Steady composition of a resputtered binary film

A film that grows under ion bombardment loses part of what it receives. If the ions remove one element more readily than the other, the composition of the film differs from that of the arriving flux. The steady film composition follows from counting the atoms of each element in the bombarded surface layer. The count also tells whether the film grows at all, and how much material must arrive before the composition settles.

1. Premises and conventions

The film consists of elements A and B. All compositions are atomic fractions.

Arrival. Atoms that stick reach the surface at a constant rate J per unit area and time. A fraction a of them is A, with 0 < a < 1, and the rest is B.

Ions. Ions of the process gas arrive at the rate rJ, so r is the number of ions per arriving film atom. The ions themselves are not retained in the film.

Mixed layer. Sputtered atoms come from a surface layer that holds a fixed number N of atoms per unit area. Bombardment keeps this layer uniformly mixed. Its fraction of A is x, and its fraction of B is 1 − x.

Removal. Each ion removes on average Y_A x atoms of A and Y_B(1 − x) atoms of B. The coefficients Y_A and Y_B are positive and do not depend on x. Removed atoms do not return.

Burial. As the film grows, atoms pass from the bottom of the mixed layer into the film below, which is not altered afterwards. The buried material has the composition x that the layer has at that moment. The burial rate is gJ, so g is the number of buried atoms per arriving atom. The description applies to a growing film, g > 0.

There is no other exchange of atoms: no diffusion between the layer and the buried film, no segregation and no evaporation.

2. Counting the atoms in the layer

The layer contains Nx atoms of A per unit area. This number rises by arrival and falls by sputtering and burial:

N dx/dt = aJ − rJ Y_A x − gJx.   (1)

The same count for B reads

N d(1 − x)/dt = (1 − a)J − rJ Y_B(1 − x) − gJ(1 − x).   (2)

The left sides of (1) and (2) add to zero, because N is fixed. The right sides therefore add to zero too. Division by J gives the net growth per arriving atom:

g = 1 − r[Y_A x + Y_B(1 − x)].   (3)

The bracket is the total number of atoms removed per ion. Equation (3) says that what arrives is either sputtered or buried.

It is convenient to measure time by the exposure θ = Jt/N. One unit of θ means that as many atoms have arrived as the mixed layer holds. Equation (1) becomes

dx/dθ = a − rY_A x − gx.

Insert (3) and collect the terms that contain yields:

dx/dθ = a − x − rY_A x + rx[Y_A x + Y_B(1 − x)]
= a − x − rY_A x(1 − x) + rY_B x(1 − x).

The two yields now multiply the same product x(1 − x). With the definition

D = r(Y_A − Y_B)   (4)

the rate of change is

dx/dθ = f(x), where f(x) = a − x − Dx(1 − x).   (5)

The individual yields have dropped out and D has taken their place. The reason can be read from the count. Add the same amount c to both yields. Each ion then removes cx more atoms of A and c(1 − x) more atoms of B. This extra loss has the composition of the layer itself, so it slows the growth and leaves the composition unchanged.

3. The steady state

In the steady state dx/dθ = 0, so

a = x + Dx(1 − x).   (6)

Ordered by powers of x, this is the quadratic equation

Dx² − (1 + D)x + a = 0.   (7)

For D ≠ 0 its two roots are

x = [1 + D ± S]/(2D), with S = √[(1 + D)² − 4aD].   (8)

A fraction must lie between 0 and 1, and this condition selects the root. The left side of (7) is f(x). Its values at the ends of the interval are

f(0) = a > 0 and f(1) = a − 1 < 0.

Hence f changes sign between 0 and 1. A quadratic function with opposite signs at the two ends of an interval has exactly one root inside it. It remains to find which sign in (8) belongs to that root.

Case D > 0. The parabola f opens upward. Since f(1) < 0, the point x = 1 lies between the two roots. The larger root exceeds 1, and the smaller root is the physical one. With a positive denominator 2D, the smaller root has the minus sign.

Case D < 0. The parabola opens downward. Since f(0) > 0, the point x = 0 lies between the two roots. One root is negative, and the larger root is the physical one. With a negative denominator 2D, the larger root again has the minus sign.

Both cases give the same formula:

x = {1 + D − √[(1 + D)² − 4aD]}/(2D).   (9)

The sign change of f also guarantees that the roots are real and distinct, so S > 0.

For D = 0 formula (9) has the form 0/0. Multiply its numerator and denominator by 1 + D + S. The numerator becomes (1 + D)² − S² = 4aD, and the factor D cancels:

x = 2a/(1 + D + S).   (10)

At D = 0 we have S = 1, and (10) gives x = a. This agrees with (6): equal yields leave the film with the composition of the arriving flux. Equation (10) thus covers every real D, and it avoids the subtraction of nearly equal numbers when D is small.

An exchange of the names A and B replaces a by 1 − a, x by 1 − x and D by −D. Equation (6) then becomes

1 − a = 1 − x − Dx(1 − x),

which is (6) again. The result does not depend on which element is called A.

4. Direction and size of the shift

Differentiate (6) with respect to D at fixed a:

0 = dx/dD + x(1 − x) + D(1 − 2x) dx/dD.

The factor of dx/dD is 1 + D − 2Dx. By (9), 2Dx = 1 + D − S, so this factor equals S. Therefore

dx/dD = −x(1 − x)/S.   (11)

The right side is negative. Starting from x = a at D = 0, the fraction of A falls when D is positive and rises when D is negative. The film loses the element with the larger yield coefficient.

For small D, solve (6) by repeated insertion. Write it as x = a − Dx(1 − x). To first order the product on the right may be taken at x = a, which gives x = a − Da(1 − a). Insertion of this value changes the product x(1 − x) by −(1 − 2a)Da(1 − a) to first order. Hence

x = a − Da(1 − a) + D²a(1 − a)(1 − 2a) + terms of order D³.   (12)

Equation (6) also answers the reverse question. If the film is to have a chosen fraction x, then the arriving flux must have the fraction a = x + Dx(1 − x). No root has to be taken. If a and x are both known, the same equation yields D = (a − x)/[x(1 − x)].

5. When the film grows

The composition depends on the yields through D alone, but the growth condition g > 0 involves both yields. To find it, set the left sides of (1) and (2) to zero and divide by J:

a = x(g + rY_A) and 1 − a = (1 − x)(g + rY_B).   (13)

Solve the first equation for x and the second for 1 − x, and add the results:

a/(g + rY_A) + (1 − a)/(g + rY_B) = 1.   (14)

Every steady growing film satisfies (14) with g > 0. Conversely, let a positive g satisfy (14), and define x = a/(g + rY_A). Then 1 − x = (1 − a)/(g + rY_B), so both equations (13) hold, and their sum restores (3). Such a g therefore describes a steady growing film, whose x is the unique root found above.

For r > 0 the left side of (14) decreases steadily as g rises from zero, and it tends to zero for large g. It reaches the value 1 at some positive g if and only if it exceeds 1 at g = 0. That requirement is

a/(rY_A) + (1 − a)/(rY_B) > 1,

or

r < r_c, with r_c = a/Y_A + (1 − a)/Y_B.   (15)

At r = r_c the growth vanishes. As r approaches r_c from below, g tends to zero, and the first equation of (13) gives the limiting composition

x_c = a/(r_c Y_A) = (a/Y_A)/[a/Y_A + (1 − a)/Y_B].   (16)

The corresponding ratio of the elements is

x_c/(1 − x_c) = [a/(1 − a)](Y_B/Y_A).

At fixed a and fixed, unequal yields, D is proportional to r. By (11) the composition then moves in one direction as r increases. It starts at a for r = 0 and approaches x_c as r approaches r_c. The fractions a and x_c thus bound the compositions that a growing film can be given by changing r alone.

6. How the steady state is reached

From here on, x* denotes the steady value (9). The function f is positive for 0 ≤ x < x* and negative for x* < x ≤ 1. By (5), x rises when it is below x* and falls when it is above. Every initial composition therefore moves toward x*, provided that the film grows throughout.

The proviso is easy to check. Equation (3) is linear in x, and x moves in one direction from its initial value x₀ to x*. If g is positive at both of these compositions, then it is positive at every composition between them.

Let δ = x − x* be the deviation. Because f is quadratic, its expansion about x* ends after the second power:

f(x* + δ) = f(x*) + (2Dx* − 1 − D)δ + Dδ².

The first term is zero, and by (9) the bracket equals −S. Hence

dδ/dθ = −Sδ + Dδ².   (17)

For δ ≠ 0 introduce u = 1/δ. Then du/dθ = −(1/δ²) dδ/dθ = Su − D, which is a linear equation. With the initial deviation δ₀ = x₀ − x*, its solution is

u = D/S + (1/δ₀ − D/S) exp(Sθ).

Return to δ and write κ = Dδ₀/S:

δ = δ₀ exp(−Sθ)/{1 − κ[1 − exp(−Sθ)]}.   (18)

The denominator stays positive because κ < 1. To see this, note that the second root of (7) is x* + S/D. For D > 0 it exceeds 1, so x₀ < x* + S/D. For D < 0 it is negative, so x₀ > x* + S/D. Multiplication by D gives Dδ₀ < S in both cases, with the inequality reversed in the second. For D = 0, κ is zero.

The exposure after which the deviation has fallen to a fraction φ of its initial value follows from the solution for u. Set u = 1/(φδ₀), solve for exp(Sθ) and take the logarithm:

θ(φ) = (1/S) ln[(1/φ − κ)/(1 − κ)].   (19)

In time units this is t = Nθ(φ)/J. A thicker mixed layer lengthens the transient in proportion to N, but N does not enter the steady composition.

7. Illustration: a titanium-tungsten barrier film under bias

Let A be titanium and B tungsten. The arriving flux has a titanium fraction a = 0.30, and r = 0.60 ions arrive per film atom. The yield coefficients are assumed model parameters: Y_A = 0.90 for titanium and Y_B = 0.40 for tungsten. The numerical results below therefore belong to this model film.

Composition. Equation (4) gives

D = 0.60 × (0.90 − 0.40) = 0.300.

The square root in (8) is S = 1.153. Equation (9) then gives the steady titanium fraction

x = (1 + 0.300 − 1.153)/(2 × 0.300) = 0.245.

The film contains 24.5 at.% titanium, while the arriving flux contains 30 at.%. The expansion (12), taken through the second power of D, gives a fraction of 0.245.

To express the result by weight, use the atomic masses M_A = 47.867 amu and M_B = 183.84 amu. The weight fraction of titanium is

w = xM_A/[xM_A + (1 − x)M_B].

This is 7.77 wt.% for the film. The same conversion with a in place of x gives 10.0 wt.% for the arriving flux.

Growth. Equation (3) gives g = 0.687, so 68.7% of the arriving atoms remain in the film. Growth stops at r_c = 2.08 ions per arriving atom, according to (15). As r approaches this value, the titanium fraction approaches x_c = 0.160.

Role of the yield difference. Lower both assumed yields by 0.30, to 0.60 and 0.10. Their difference is unchanged, so D and the titanium fraction 0.245 are unchanged as well. The net growth per arriving atom, however, rises from 0.687 to 0.867.

A single curve gives the titanium fraction for both pairs of yields, while the two growth curves separate as r increases. The steady values of x and g are plotted against r at a = 0.30, with the original yields Y_A = 0.90 and Y_B = 0.40 and with both lowered by 0.30. Toward r = 2.08 the growth vanishes for the original yields, but for the lowered yields g is still 0.625 there.

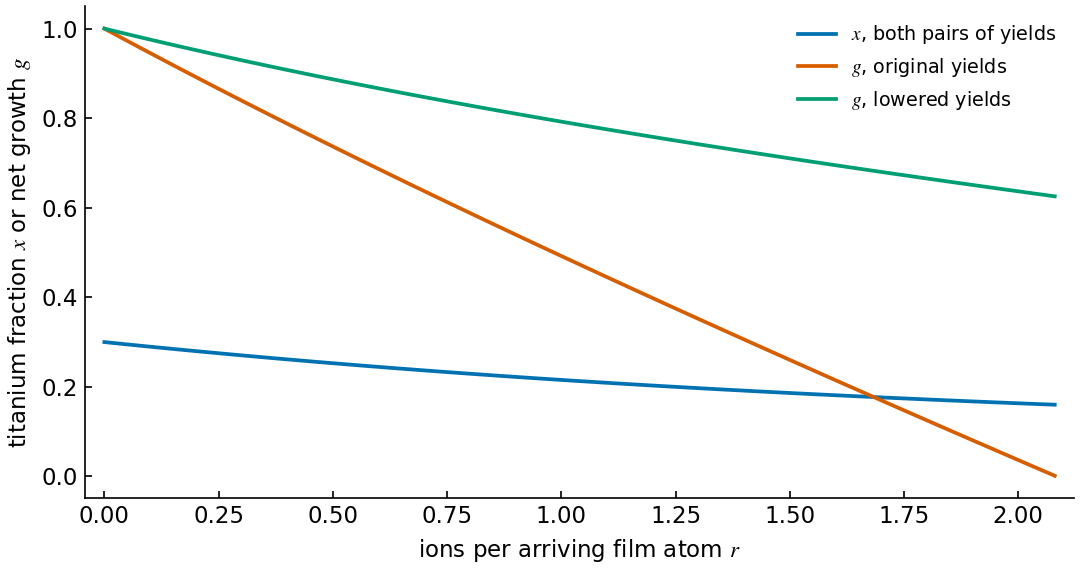

Approach to the steady state. Suppose that the film was first grown without ions, so that the mixed layer starts with x₀ = a. When the bombardment begins, g is 0.670, and it ends at 0.687. Both values are positive, so the film grows throughout the transient. With φ = 1/100, equation (19) gives θ = 4.01. The deviation from the steady composition has fallen to one hundredth of its initial value when the number of arrived atoms is 4.01 times the number in the mixed layer.

Correction of the source. To obtain a film with the titanium fraction 0.30 at the original yields and the same r, equation (6) requires the arriving fraction

a = 0.30 + 0.300 × 0.30 × (1 − 0.30) = 0.363.

The arriving flux must therefore contain 36.3 at.% titanium for the growing film to contain 30 at.%.